# How does the wiring between two separated logic blocks scale?

**Question.** Blocks A and C hold 1000 gates each, and block B between them holds 5000. Rent's rule $T=kN^p$, with $p=0.7$, gives the terminals of a block of $N$ gates. How many connections run from A to C, and how does that number change when I vary each parameter?

---

**Answer.** Count connections in both directions, one per sink.

**Premises**

- Rent's rule holds for B and for the contiguous unions AB, BC and ABC, with $0<p<1$.
- A net leaving a region joins just two of A, B, C and the outside O.
- Each net has one driver and $f$ sinks. On A–C nets, all sinks lie in the block opposite the driver.

## The count

Let $t_{XY}$ be the terminals in $X$ on nets joining $X$ and $Y$. Then

$$\begin{aligned}T_{AB}&=t_{AC}+t_{BC}+t_{AO}+t_{BO}\\ T_{BC}&=t_{BA}+t_{CA}+t_{BO}+t_{CO}\\ T_B&=t_{BA}+t_{BC}+t_{BO}\\ T_{ABC}&=t_{AO}+t_{BO}+t_{CO}\end{aligned}$$

so $T_{AB}+T_{BC}-T_B-T_{ABC}=t_{AC}+t_{CA}$. A fraction $\alpha=f/(f+1)$ of these terminals are sinks, hence

$$I=\alpha k\,D[N^p],$$

$$D[\varphi]=\varphi(N_A+N_B)+\varphi(N_B+N_C)-\varphi(N_B)-\varphi(N_A+N_B+N_C).$$

$I$ is linear in $k$ and $\alpha$, so neither has a crossover.

## Dimensional analysis

Give gates a unit. Then $k$ carries terminals/gate$^p$, and for $N_A=N_C=n$ and $s=N_B/n$

$$I=\alpha k n^p g(s),\qquad g=2(1+s)^p-s^p-(2+s)^p.$$

Scaling all blocks by $\lambda$ scales $I$ by $\lambda^p$.

## Separation

Expanding about $s=0$, and about the midpoint $u=s+1$ for large $s$:

$$g=(2-2^p)-s^p+p(2-2^{p-1})s+O(s^2),$$

$$g=p(1-p)u^{p-2}\left[1+\frac{(2-p)(3-p)}{12u^2}+\dots\right].$$

The plateau $2-2^p$ meets the tail $p(1-p)s^{p-2}$ at

$$s_\times=\left[\frac{p(1-p)}{2-2^p}\right]^{1/(2-p)}.$$

At fixed $N_B$, $I$ therefore grows as $n^2$ for small $n$ and as $n^p$ for large $n$.

The separation $s=N_B/n$ is varied here at fixed $p=0.7$, with the full $g(s)$ drawn against its plateau and its tail. The two limits meet at $s_\times=0.640$, where the full curve runs well below both, so the change of regime is gradual. Your layout, at $s=5$, lies on the tail side.

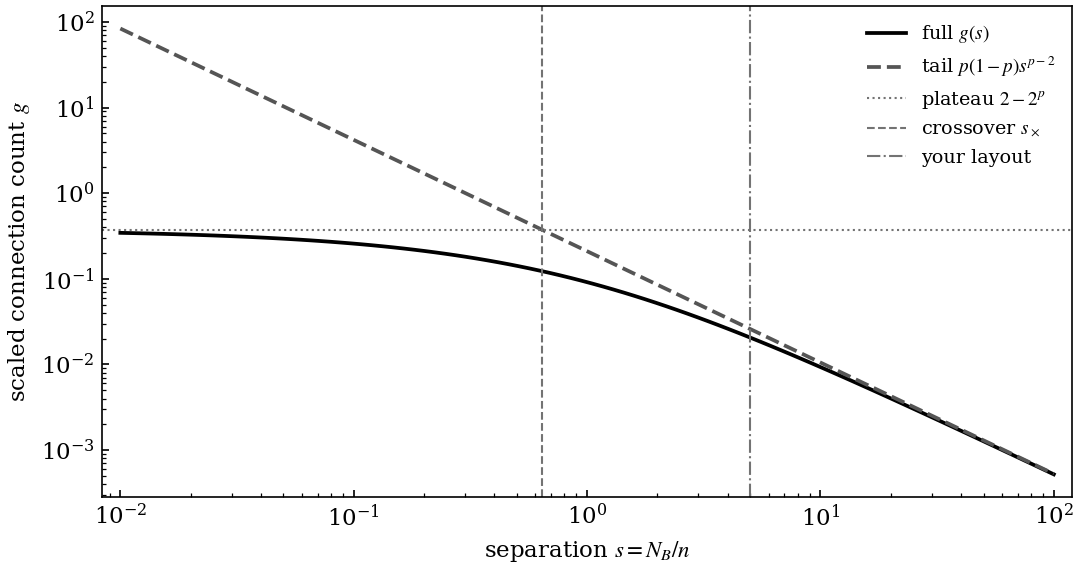

## One block's size

For fixed $N_B,N_C>0$, small $N_A$ gives

$$D=pN_A\left[N_B^{p-1}-(N_B+N_C)^{p-1}\right]-\tfrac{p(1-p)}{2}N_A^2\left[N_B^{p-2}-(N_B+N_C)^{p-2}\right]+\dots$$

Large $N_A$ gives saturation:

$$D=(N_B+N_C)^p-N_B^p-pN_CN_A^{p-1}+\dots$$

The leading terms cross at

$$N_\times=\frac{(N_B+N_C)^p-N_B^p}{p[N_B^{p-1}-(N_B+N_C)^{p-1}]}.$$

Exchanging A and C gives the regimes of $N_C$.

## Rent exponent

Hold $k=T(1)$ fixed and count in single gates. Since $D[1]=D[N]=0$,

$$D[N^p]=p\,D[\ln N]+\tfrac{p^2}{2}D[\ln^2N]+\dots\quad(p\to0),$$

$$D[N^p]=-\epsilon D[N\ln N]+\tfrac{\epsilon^2}{2}D[N\ln^2N]+\dots\quad(\epsilon=1-p\to0).$$

Between these limits, the large-$s$ law $I\simeq\alpha kp(1-p)n^2(N_B+n)^{p-2}$ peaks where $1/p-1/(1-p)+L=0$, with $L=\ln(N_B+n)$:

$$p_*=\frac{L-2+\sqrt{L^2+4}}{2L}.$$

## Your numbers

Take assumed values $k=4$ and $f=3$, so $\alpha=0.750$.

| Quantity | Value |
|---|---|
| $I$, full formula | 7.78 |
| $I$, leading large-$s$ law | 7.72 |
| $I$ with $N_B=0$ | 142 |
| Crossover in $N_B$ | 640 gates |
| Crossover in $N_A$ | 1.83 × 10⁴ gates |
| Peak exponent $p_*$ | 0.898 |

Your layout lies on the large-separation side, the small-$N_A$ side and the rising side in $p$. **In this model, A and C share about 7.8 connections.**